APPENDIX. QUADRATIC GROWTH OF HAZE AT FIXED NUCLEUS DENSITY

1. Model and result

Ammonium sulfate haze on a photomask is modelled as N hemispherical deposits per unit area. All of them nucleate at time t = 0 with zero volume, and N stays fixed. The deposits together capture J formula units of (NH₄)₂SO₄ per unit mask area and time. J is constant, each formula unit adds the volume w, and every deposit receives the same share.

Light of wavelength λ falls at normal incidence, with k = 2π/λ. Fields are complex amplitudes with the time factor exp(−iωt), in SI units, so an incident amplitude E₀ carries the intensity ε₀c|E₀|²/2. The haze H is the diffusely scattered power, summed over all directions, divided by the incident power. The specular beams do not count towards H.

A deposit of radius r and volume V, with kr ≪ 1, responds to a field E along the surface with the dipole moment p = ε₀AVE. The number A depends on shape and permittivity but not on size, because electrostatics contains no length scale. The optical effect of the mask surface is left out at first: the deposits form a sheet in vacuum.

The result is

  r = [3Jwt/(2πN)]^(1/3),

  H = (8π³/3) |A|² (Jwt)²/(Nλ⁴) = (32π⁵/27) |A|² N r⁶/λ⁴.

At fixed J, w, N, A and λ the haze grows as t².

2. First derivation: growth of one deposit and its radiation

Growth. One deposit receives J/N formula units per unit time. A hemisphere has the volume V = 2πr³/3, so

  dV/dt = 2πr² dr/dt = Jw/N.

Integration from r = 0 at t = 0 gives

  2πr³/3 = Jwt/N,

which is the stated radius law.

Radiation of one deposit. The incident wave induces p = ε₀AVE₀. At a large distance R, in a direction at angle θ to the dipole axis, the scattered field has the magnitude

  |E| = k²|p| sin θ/(4πε₀R).

The power per unit solid angle is R²ε₀c|E|²/2 = ck⁴|p|² sin²θ/(32π²ε₀). The integral of sin²θ over all directions is 8π/3, so the radiated power is

  P = ck⁴|p|²/(12πε₀).

Division by the incident intensity gives the scattering cross-section

  σ = k⁴|A|²V²/(6π) = (8π³/3) |A|²V²/λ⁴.

Sum over deposits. Let M = NS deposits lie at independent, uniformly distributed positions R_j in an illuminated area S. In a direction whose wavevector has the in-plane part q, deposit j contributes the phase factor f_j = exp(−iq·R_j). The mean of the squared sum is

  ⟨|Σf_j|²⟩ = M + M(M − 1)|⟨f⟩|².

The squared mean of the sum is M²|⟨f⟩|². It belongs to the specular beams. Subtracting it leaves the diffuse part

  M(1 − |⟨f⟩|²).

For a square of side L, ⟨f⟩ has the magnitude of a product of factors sin(u)/u, with u = q_xL/2 and u = q_yL/2. At fixed q ≠ 0 it tends to zero as L grows. The diffuse part then tends to M, which means that powers add, and

  H = Mσ/S = Nσ.

Insertion of V = Jwt/N gives

  H = N (8π³/3) |A|² (Jwt/N)²/λ⁴ = (8π³/3) |A|² (Jwt)²/(Nλ⁴).

Insertion of V = 2πr³/3 instead gives the form with r⁶.

3. Second derivation: energy missing from the average wave

This route uses neither the angular pattern of the scattered light nor a sum over phases. It finds the haze as the power that the average transmitted and reflected waves lack. Here A is real, so the deposits do not absorb.

Inventory. The volume deposited per unit area is h = Jwt. Equal shares give V = h/N, without reference to the radius. Write α = AV = Ah/N.

Self-field. An oscillating dipole produces, at distance R on its own axis, the field

  E = p exp(ikR)(1 − ikR)/(2πε₀R³).

With x = kR, the imaginary part of exp(ix)(1 − ix) is sin x − x cos x, which tends to x³/3 for small x. The part of the field in quadrature with p therefore tends to the finite value

  ik³p/(6πε₀).

In the direction perpendicular to p, the factor multiplying k³p/(4πε₀) is exp(ix)(x² − 1 + ix)/x³. Its imaginary part tends to 2/3, which gives the same self-field. The static in-phase part is already contained in A, and in-phase corrections that vanish relative to it as kr → 0 are dropped.

If E_s is the average field at the sheet, each deposit obeys

  p = ε₀α[E_s + ik³p/(6πε₀)].

Hence p = ε₀aE_s with

  1/a = 1/α − ik³/(6π).

Since Im(1/a) = −Im(a)/|a|², it follows that

  Im a = k³|a|²/(6π).

Average waves. The sheet carries the average dipole moment Np per unit area, hence the surface current −iωNp. The jump of the magnetic field across this current requires that the sheet emit a plane wave of amplitude ikNp/(2ε₀) to each side. With g = kNa/2 the field at the sheet satisfies

  E_s = E₀ + igE_s,

so E_s = E₀/(1 − ig). Set s = g/(1 − ig). The transmitted and reflected amplitudes, relative to E₀, are

  τ = 1 + is,  ρ = is.

Energy balance. Without absorption, the power missing from these two waves is diffuse:

  H = 1 − |τ|² − |ρ|² = 2 Im s − 2|s|².

Multiplying numerator and denominator of s by the complex conjugate of 1 − ig gives

  Im s = (Im g + |g|²)/|1 − ig|²,  |s|² = |g|²/|1 − ig|².

The terms in |g|², which describe coherent reflection, cancel:

  H = 2 Im g/|1 − ig|² = Nk⁴|a|²/(6π|1 − ig|²).

For |g| ≪ 1 and k³|α| ≪ 6π, the denominator |1 − ig|² tends to 1 and a tends to α. Thus

  H = Nk⁴α²/(6π) = k⁴A²h²/(6πN) = (8π³/3) A²(Jwt)²/(Nλ⁴).

This agrees with the first derivation, including the numerical factor.

4. Worked model case

Take λ = 193 nm and t = 10⁶ s. The assumed parameters are J = 10⁸ cm⁻² s⁻¹, w = 0.12 nm³, N = 10¹⁰ cm⁻² and A = 1. The results below belong to this model sheet.

  Deposited volume per area, h: 0.120 nm
  Deposit radius, r: 8.31 nm
  Size parameter, kr: 0.270
  Haze, H: 8.58 × 10⁻⁶

At twice the time the radius is 10.5 nm and the haze is 3.43 × 10⁻⁵, four times the earlier value. The energy balance of Section 3, evaluated before the limits of small g and small k³α are taken, differs from the final formula by a relative amount of 1.7 × 10⁻⁵ at the first time.

Insertion of V = Jwt/N into H = Nσ, the last step of Section 2, gives the haze plotted here against time for N = 10¹⁰ cm⁻² and for twice and four times that density, with λ, J, w and A held at the values above. Each curve rises fourfold when the time doubles. At any given time, doubling N halves the haze, because the same deposited volume is divided among more deposits.

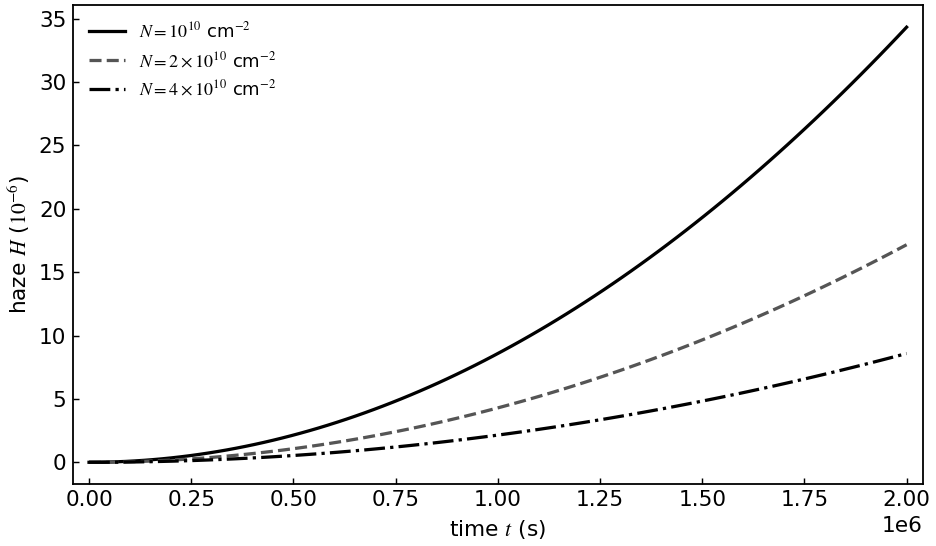

5. What each route assumes

Both routes assume fixed N, simultaneous nucleation, constant captured flux, equal shares, kr ≪ 1 and independent random positions. They also leave out overlap of deposits and the near fields of neighbours.

The first route assumes in addition that the incident wave alone drives each deposit. It adds powers after removing the specular part. It permits a complex A, because |A|² fixes the scattered power even if the deposit also absorbs.

The second route assumes that each deposit is driven by the average field at the sheet and by its own self-field. It needs a real A, since absorption would also remove power from the average waves. It takes |g| ≪ 1 and k³|α| ≪ 6π at the end, after the coherent terms have cancelled.

Equal shares fix the prefactor, not the exponent. Suppose deposit j receives a constant share s_j of the mean supply, with ⟨s_j⟩ = 1 and shares independent of position. Then V_j = s_jJwt/N, and

  ⟨V²⟩ = (Jwt/N)²[1 + var(s_j)].

The haze is multiplied by 1 + var(s_j) and still grows as t².

A flat interface between two transparent half-spaces can be added in the same way. It has no length of its own, so for kr ≪ 1 the induced dipole remains proportional to V and the radiated power to its square. At fixed λ the interface changes the numerical prefactor and leaves H proportional to (Jwt)²/N.